## Doping from a capacitance profile distorted by series resistance

A Schottky diode on an n-type 4H-SiC epilayer is cooled until the carriers of its substrate freeze out. The substrate then adds a large resistance in series with the junction. Capacitance readings at one reverse bias and several frequencies are given below. The junction capacitance, the series resistance and the doping density at the depletion edge are to be inferred from them.

### Model and conventions

The reverse bias $V$ is counted positive, and alternating quantities vary as $e^{+i\omega t}$ with $\omega=2\pi f$. The premises are these:

- The junction is a capacitance $C(V)$ without leakage.
- The undepleted semiconductor and the contacts form one real resistance $R_s$, independent of bias and frequency.
- The depletion approximation holds in the epilayer, and the charge at the depletion edge follows the test signal at every frequency used.
- The bias is changed slowly and readings are taken in the steady state. Since no direct current flows, the whole applied bias then lies across the junction.

The contact area is $A=$ 1 mm². The relative permittivity of the model diode is assumed to be 10, and $\varepsilon$ denotes the full permittivity. Depths and doping densities found below rest on this assumption.

The meter works in parallel mode: it represents the measured admittance as $Y=G_p+i\omega C_p$ and displays $C_p$. The slope of its reading is recorded as
$$s=-\frac{dC_p}{dV},$$
which is positive when the displayed capacitance falls with growing reverse bias.

### The readings

The following values are made for the exercise and rounded as data are. All belong to the same reverse bias.

| $j$ | $f_j$ (kHz) | $C_{p,j}$ (pF) | $s_j$ (pF/V) |
|---|---|---|---|
| 1 | 300 | 54.8 | 2.03 |
| 2 | 600 | 40.7 | 0.62 |
| 3 | 1000 | 25.3 | −0.23 |

Each capacitance has a standard uncertainty $\sigma_c=$ 0.1 pF and each slope has $\sigma_s=$ 0.01 pF/V. All these errors are taken as independent.

### What the meter makes of the diode

The impedance is $Z=R_s+1/(i\omega C)$. With $x=\omega R_sC$, its inverse is
$$Y=\frac{i\omega C}{1+ix}=\frac{\omega C\,(x+i)}{1+x^2},$$
so that
$$C_p=\frac{C}{1+x^2},\qquad \frac{G_p}{\omega C_p}=x .$$

The true depth of the depletion edge is $W=\varepsilon A/C$. If the resistance is ignored, $C_p$ takes the place of $C$, and the apparent depth is
$$W_a=\frac{\varepsilon A}{C_p}=W(1+x^2).$$

For the doping, let the edge move by $dW$. This uncovers the charge $dQ=qNA\,dW$, where $N$ is the doping density at the edge. Since $C=dQ/dV$,
$$\frac{dW}{dV}=\frac{C}{qNA},\qquad \frac{dC}{dV}=-\frac{C^2}{\varepsilon A}\frac{dW}{dV}=-\frac{C^3}{q\varepsilon A^2N}.$$
Hence
$$N=\frac{C^3}{q\varepsilon A^2(-dC/dV)},\qquad N_a=\frac{C_p^3}{q\varepsilon A^2 s},$$
the second expression being the apparent doping obtained when the displayed values are used. At constant $\omega$ and $R_s$, $x$ is proportional to $C$, and differentiation gives
$$\frac{dC_p}{dC}=\frac{1-x^2}{(1+x^2)^2}.$$
Therefore
$$\frac{N_a}{N}=\frac{C_p^3}{C^3}\,\frac{1}{dC_p/dC}=\frac{1}{(1+x^2)^3}\,\frac{(1+x^2)^2}{1-x^2}=\frac{1}{1-x^4}.$$

The doping need not be uniform for this result, because $N$ and $x$ refer to the same bias. The apparent doping diverges at $x=1$, where $C_p$ as a function of $C$ has its maximum $1/(2\omega R_s)$. For $x>1$ a growing reverse bias lowers $C$ but raises $C_p$, and $N_a$ is negative.

The signs in the table already locate the divergence. The slope is positive at $f_2$ and negative at $f_3$, so $x=1$ is reached at a frequency between them.

### Inversion

Write $X_j=x_j^2$ and $r=(f_2/f_1)^2$. Because $x$ is proportional to frequency at fixed bias, $X_2=rX_1$. The ratio of the first two capacitances is then free of $C$:
$$\rho=\frac{C_{p,1}}{C_{p,2}}=\frac{1+rX_1}{1+X_1}.$$
Solving for $X_1$ gives
$$X_1=\frac{\rho-1}{r-\rho},\qquad C=C_{p,1}(1+X_1),\qquad R_s=\frac{\sqrt{X_1}}{\omega_1C}.$$
A positive finite solution requires $1<\rho<r$. The readings give $\rho=$ 1.346 and $r=$ 4, which satisfy this condition, and
$$X_1=\text{ }$$ 0.1306.

The inferred junction capacitance is 61.95 pF, and the series resistance is 3.094 kΩ. The true depletion depth in the model is $W=$ 1.43 µm.

The profile diverges at the frequency where $x=1$,
$$f_*=\frac{1}{2\pi R_sC}=\frac{f_1}{\sqrt{X_1}},$$
which is 830.3 kHz. It lies between $f_2$ and $f_3$, as the signs of the slopes demand.

The slope at each frequency now yields its own estimate of the doping,
$$N_j=N_{a,j}(1-X_j^2),\qquad X_j=\left(\frac{f_j}{f_1}\right)^2X_1 .$$

| $j$ | $X_j$ | $W_{a,j}$ (µm) | $N_{a,j}$ (cm⁻³) | $N_j$ (cm⁻³) |
|---|---|---|---|---|
| 1 | 0.131 | 1.62 | 5.71 × 10¹⁵ | 5.62 × 10¹⁵ |
| 2 | 0.522 | 2.18 | 7.67 × 10¹⁵ | 5.57 × 10¹⁵ |
| 3 | 1.45 | 3.50 | −4.96 × 10¹⁵ | 5.48 × 10¹⁵ |

At $f_3$ both factors in $N_{a,3}(1-X_3^2)$ are negative. Their product is a positive doping density, so the reversed slope still carries usable information.

The ratio $N_1/N_a$, the inverse of the apparent doping scaled by the estimate $N_1$, is plotted against the measuring frequency, with $C=$ 61.95 pF and $R_s=$ 3.094 kΩ held fixed in the model curve. It falls smoothly through zero at $f_*$, where $N_a$ itself diverges and changes sign. The points at $f_2$ and $f_3$ lie close to the curve on either side of this crossing, while the point at $f_1$ lies on it by construction.

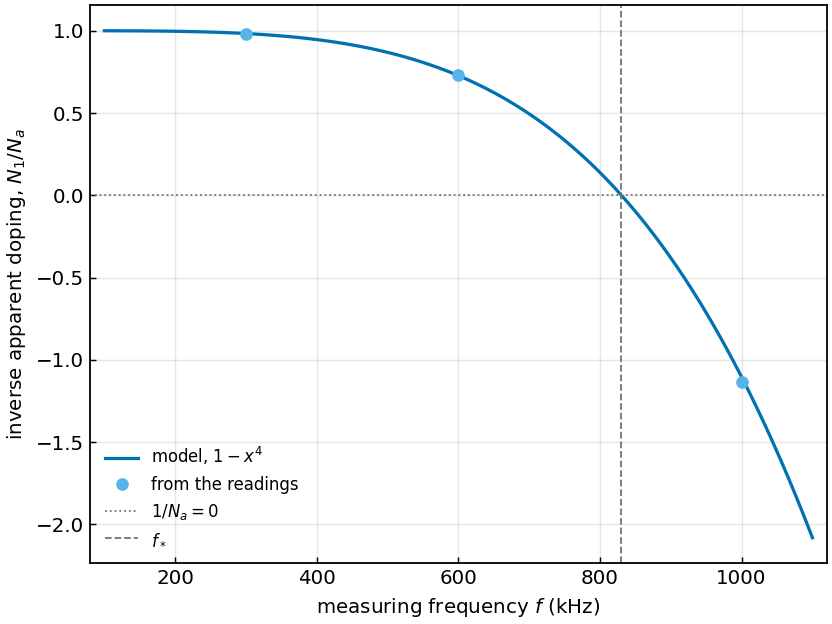

### How errors in the data carry through

Let $\delta_j$ be the relative error of $C_{p,j}$ and $\eta_j$ that of $s_j$. To first order, $d\rho=\rho(\delta_1-\delta_2)$, and differentiating the solution for $X_1$ gives
$$dX_1=\frac{r-1}{(r-\rho)^2}\,d\rho .$$
The relations $r-\rho=(r-1)/(1+X_1)$ and $\rho=(1+rX_1)/(1+X_1)$ turn this into
$$\frac{dX_1}{X_1}=M(\delta_1-\delta_2),\qquad M=\frac{(1+X_1)(1+rX_1)}{(r-1)X_1}.$$

**Capacitance.** From $C=C_{p,1}(1+X_1)$,
$$\frac{dC}{C}=\delta_1+\frac{dX_1}{1+X_1}=\frac{r(1+X_1)\,\delta_1-(1+rX_1)\,\delta_2}{r-1}.$$

**Resistance.** From $R_s=\sqrt{X_1}/(\omega_1C)$,
$$\frac{dR_s}{R_s}=\frac{M}{2}(\delta_1-\delta_2)-\frac{dC}{C}=(K-1)\,\delta_1-K\,\delta_2,\qquad K=\frac{(1+rX_1)(1-X_1)}{2(r-1)X_1}.$$

**Divergence frequency.** From $f_*=f_1/\sqrt{X_1}$,
$$\frac{df_*}{f_*}=-\frac{M}{2}(\delta_1-\delta_2).$$

**Doping.** All $X_j$ share the relative error of $X_1$, since the frequencies are taken as exact. From $N_j\propto C_{p,j}^3(1-X_j^2)/s_j$,
$$\frac{dN_j}{N_j}=3\delta_j-\eta_j-a_j(\delta_1-\delta_2),\qquad a_j=\frac{2X_j^2}{1-X_j^2}\,M .$$

Independent errors add in squares after the coefficients of each $\delta$ and $\eta$ have been collected. With $e_j=\sigma_c/C_{p,j}$ and $h_j=\sigma_s/|s_j|$, the relative variances of the three doping estimates are
$$\begin{aligned}
u_1^2&=(3-a_1)^2e_1^2+a_1^2e_2^2+h_1^2,\\
u_2^2&=a_2^2e_1^2+(3+a_2)^2e_2^2+h_2^2,\\
u_3^2&=a_3^2(e_1^2+e_2^2)+9e_3^2+h_3^2 .
\end{aligned}$$

| $j$ | $a_j$ | $h_j$ (%) | $u_j$ (%) |
|---|---|---|---|
| 1 | 0.152 | 0.49 | 0.72 |
| 2 | 3.30 | 1.6 | 2.3 |
| 3 | −16.7 | 4.3 | 6.8 |

The first frequency gives the smallest uncertainty of the three. The inferred parameters, with standard uncertainties from the readings, are:

- $C=$ 61.95 ± 0.19 pF
- $R_s=$ 3.094 ± 0.013 kΩ
- $f_*=$ 830.3 ± 5.6 kHz
- $N=$ 5.62 × 10¹⁵ cm⁻³, with a relative uncertainty of 0.72 %

Errors of area and permittivity act separately. Since $N\propto1/(\varepsilon A^2)$ and $W\propto\varepsilon A$,
$$\frac{dN}{N}=-\frac{d\varepsilon}{\varepsilon}-2\frac{dA}{A},\qquad \frac{dW}{W}=\frac{d\varepsilon}{\varepsilon}+\frac{dA}{A}.$$
The values of $C$, $R_s$ and $f_*$ contain neither quantity and are independent of the assumed permittivity.

### Where the error grows

Two mechanisms make the recovered doping uncertain near the divergence. First, $a_j$ contains $1/(1-X_j^2)$, so an error in $X_1$ is amplified without bound as $X_j\to1$. Second, the displayed slope obeys
$$s_j=\left(-\frac{dC}{dV}\right)\frac{1-X_j}{(1+X_j)^2},$$
and a fixed absolute error $\sigma_s$ becomes an unbounded relative error as $s_j\to0$. The correction factor $1-X_j^2$ therefore cannot restore information that the slope has lost. The first-order formulas require that the error of $X_j$ be small compared with $|1-X_j|$.

Lowering both frequencies at fixed $r$ has opposite effects on the two parameters. As $X_1\to0$,
$$a_1\to0,\qquad K\to\frac{1}{2(r-1)X_1}.$$
The doping estimate loses its sensitivity to the resistance correction, while the relative error of $R_s$ grows without bound. 

### Tests with readings not used in the inversion

The capacitance at $f_3$ did not enter $C$ or $R_s$. The model predicts
$$C_{p,3}^{\text{pred}}=\frac{C}{1+X_3},$$
which is 25.28 pF. With $r_3=(f_3/f_1)^2$, its relative error is
$$\frac{dC}{C}-\frac{r_3\,dX_1}{1+X_3}=\left[\frac{r(1+X_1)}{r-1}-g\right]\delta_1-\left[\frac{1+rX_1}{r-1}-g\right]\delta_2,$$
$$g=\frac{r_3(1+X_1)(1+rX_1)}{(r-1)(1+X_3)}.$$
Adding the variance of the reading itself gives a standard uncertainty of 0.17 pF for the difference between reading and prediction. The actual difference is 0.02 pF, smaller in magnitude than this uncertainty.

The slopes provide a second test. The estimates $N_3$ and $N_1$ share the errors $\delta_1$ and $\delta_2$, so their uncertainties may not be combined as if independent. Subtracting the two error formulas gives
$$\operatorname{var}\!\left(\ln\frac{N_3}{N_1}\right)=(3+a_3-a_1)^2e_1^2+(a_3-a_1)^2e_2^2+9e_3^2+h_3^2+h_1^2 .$$
The standard uncertainty of the logarithm is 0.067, and its value is −0.025. The doping recovered beyond the divergence agrees with that recovered below it within one standard uncertainty.

A third test uses the in-phase current. For the exercise, let the loss ratio $G_p/(\omega C_p)$ at $f_2$ be read as 0.72 with a standard uncertainty of 0.01, independent of the other errors. The model requires this ratio to equal
$$x_2=\sqrt{rX_1},$$
which is 0.723. Since $dx_2/x_2=\tfrac12M(\delta_1-\delta_2)$, the prediction has the standard uncertainty 0.0049. Reading and prediction agree within their combined standard uncertainty, so the loss and the frequency dependence of the capacitance are described by the same $R_s$.